## Question

A conductive adhesive joint is modelled as nickel particles in silicone, with current tunnelling across the gaps between neighbouring particles. The gap scale $a$ and the tunnelling length $\xi$ have the ratio $a/\xi=$ 1.5. The filler fraction $\phi$ lies slightly above the percolation threshold $\phi_c$, and the relative excess is $\varepsilon=(\phi-\phi_c)/\phi_c$. The conductivity follows $\sigma\propto\varepsilon^{t}$.

How does the exponent $t$ respond to each of these changes, made one at a time from the starting state?

1. The tunnelling length $\xi$ is multiplied by 1.25.
2. The tunnel barrier height $U$ is multiplied by 1.2.
3. The gap scale $a$ is multiplied by 0.3.
4. The conductance prefactor $g_0$ is doubled.

For each case, also find the drop factor $D=\sigma(\varepsilon)/\sigma(\varepsilon/2)$. It states how strongly the joint loses conductivity when its excess filler is halved.

## Premises

- The gap widths $r\ge 0$ are independent, with probability density $e^{-r/a}/a$.
- A gap of width $r$ has the conductance $g=g_0e^{-2r/\xi}$.
- The parameters $a$, $\xi$ and $g_0$ do not depend on $\varepsilon$.
- The conducting network follows the three-dimensional nodes-links picture. Nodes lie a correlation length $L=\ell\,\varepsilon^{-\nu}$ apart, where $\ell$ is a fixed length, and neighbouring nodes are joined by links.
- Each link contains $N=1/\varepsilon$ singly connected bonds in series. Cutting any one of them interrupts the link.
- The rest of the link has the resistance $A\,\varepsilon^{-(t_0-\nu)}/g_0$, with a constant $A>0$. This is the scaling that gives the universal exponent $t_0$.
- The assumed exponents are $\nu=$ 0.88 and $t_0=$ 2.0.
- Both $\varepsilon$ and $\varepsilon/2$ are small enough for the leading power law to be used.

## From gap widths to the exponent

**Step 1: the weak bonds.** A bond has a conductance below $g$, with $g\le g_0$, if its gap is wider than $(\xi/2)\ln(g_0/g)$. The probability of this is

$$P(\text{conductance}<g)=\left(\frac{g}{g_0}\right)^{\xi/(2a)} .$$

Define $s=2a/\xi$. A larger $s$ gives more weight to very weak bonds.

**Step 2: the widest gap in a link.** Among $N$ bonds, the expected number with a gap wider than $r$ is $Ne^{-r/a}$. This number equals one at $r_N=a\ln N$. A gap of this width has the resistance

$$\frac{1}{g_0}e^{2r_N/\xi}=\frac{N^{s}}{g_0}.$$

**Step 3: the series resistance.** The typical sum over the $N$ bonds is estimated by cutting off the gap distribution at $r_N$. With $w=r/a$ and $s\ne1$,

$$R_1=\frac{N}{g_0}\int_0^{\ln N}e^{(s-1)w}\,dw=\frac{N^{s}-N}{(s-1)\,g_0}.$$

For $s>1$ the sum grows as $N^s$, with the same power as the resistance of the widest gap. For $s<1$ it grows as $N$. At $s=1$ the integral gives $N\ln N/g_0$.

**Step 4: the conductivity.** A cube of edge $L$ crossed by one link of resistance $R$ has the conductivity $\sigma=1/(LR)$. Adding the two parts of the link resistance and setting $N=1/\varepsilon$ gives, for $s\ne1$,

$$\sigma=\frac{g_0}{\ell}\,\frac{\varepsilon^{\nu}}{A\,\varepsilon^{-(t_0-\nu)}+\dfrac{\varepsilon^{-s}-\varepsilon^{-1}}{s-1}} .$$

As $\varepsilon\to0$, the term that diverges faster sets the resistance. The assumed exponents satisfy $t_0-\nu>1$, so for $s\le1$ the first term wins. For $s>1$ the larger of $t_0-\nu$ and $s$ decides. Both cases are contained in

$$\boxed{t=\max\!\left(t_0,\ \nu+\frac{2a}{\xi}\right)}$$

The two branches meet at $a/\xi=(t_0-\nu)/2=$ 0.560. The starting ratio of 1.5 lies above this value, so the joint starts on the non-universal branch. The leading power law also gives $D=2^{t}$.

## Prediction by reasoning

**Change 1, longer tunnelling length.** A longer $\xi$ makes the conductance less sensitive to the gap width. The widest gap in a link then stands out less from the others, so $t$ must fall. Since $s\propto1/\xi$, the term $s$ loses one fifth of its value. The exponent falls by that amount as long as the joint stays on the non-universal branch.

**Change 2, higher barrier.** For a rectangular barrier and an electron of mass $m_e$, the decay of the tunnelling probability gives

$$\xi=\frac{\hbar}{\sqrt{2m_eU}} .$$

A higher barrier shortens $\xi$, so $t$ must rise. At fixed $a$, $s\propto\sqrt U$. The square root weakens the effect: $s$ gains less than one tenth of its value.

**Change 3, smaller gap scale.** A smaller $a$ makes wide gaps rarer, so $t$ must fall. Here $s\propto a$, and the new ratio $a/\xi$ lies below the meeting point of the branches. The fall therefore stops at $t_0$, and $t$ changes by less than the non-universal branch alone would predict.

**Change 4, larger prefactor.** Every conductance in the network doubles. By the linearity of Kirchhoff's laws, $\sigma$ doubles at each $\varepsilon$. The factor cancels in $D$, and neither $t$ nor $D$ changes.

## Calculation

In the starting state, $s=2a/\xi=$ 3. This gives $t=\nu+s=$ 3.88 and $D=2^{t}=$ 14.7.

For change 1, the new term is $s=$ 2.40, which gives $t=\nu+s=$ 3.28.

For change 2, the starting value of $s$ is multiplied by the square root of 1.2. The new term is $s=$ 3.29, which gives $t=\nu+s=$ 4.17.

For change 3, the new term is $s=$ 0.900. The non-universal branch would give $\nu+s=$ 1.78, which is smaller than $t_0$. The maximum therefore selects $t=t_0=$ 2.0.

| State | $a/\xi$ | $t$ | Change in $t$ | $D$ |
|---|---:|---:|---:|---:|
| Start | 1.50 | 3.88 | 0 | 14.7 |
| 1. $\xi$ multiplied by 1.25 | 1.20 | 3.28 | −0.600 | 9.71 |
| 2. $U$ multiplied by 1.2 | 1.64 | 4.17 | 0.286 | 18.0 |
| 3. $a$ multiplied by 0.3 | 0.450 | 2 | −1.88 | 4 |
| 4. $g_0$ doubled | 1.50 | 3.88 | 0 | 14.7 |

The values of $t$ and $D$ belong to the model with the assumed exponents.

The exponent stays constant up to $a/\xi=$ 0.560 and rises linearly beyond it. The plot shows $t$ against $a/\xi$ for fixed $\nu=$ 0.88 and $t_0=$ 2.0, with the states of the table marked. Changes 1 and 2 move the joint along the rising branch, while change 3 takes it onto the flat one.

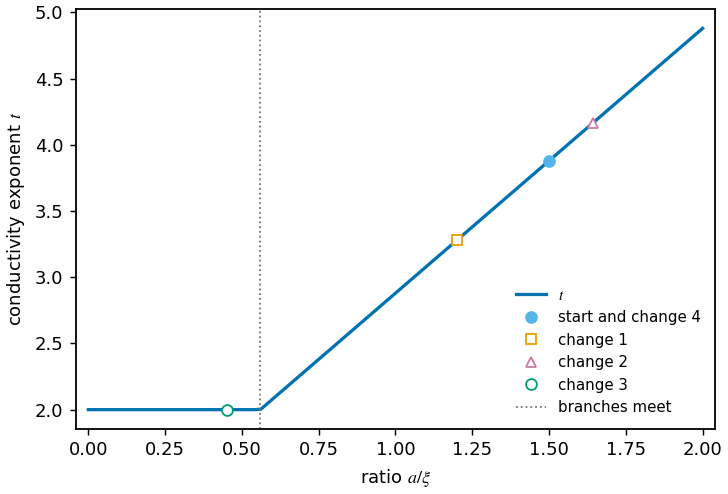

## Answer

The longer tunnelling length and the smaller gap scale lower $t$, and the higher barrier raises it. The prefactor leaves it unchanged. In change 3, the universal exponent limits the fall to 1.88, whereas the non-universal branch alone would give 2.10.

For the joint, a lower $t$ means a smaller loss of conductivity when the excess filler is halved. Of the four changes, the reduction of the gap scale gives the smallest drop factor, $D=$ 4, compared with 14.7 at the start. Doubling $g_0$ raises the conductivity itself but leaves its relative sensitivity to the filler excess as it was.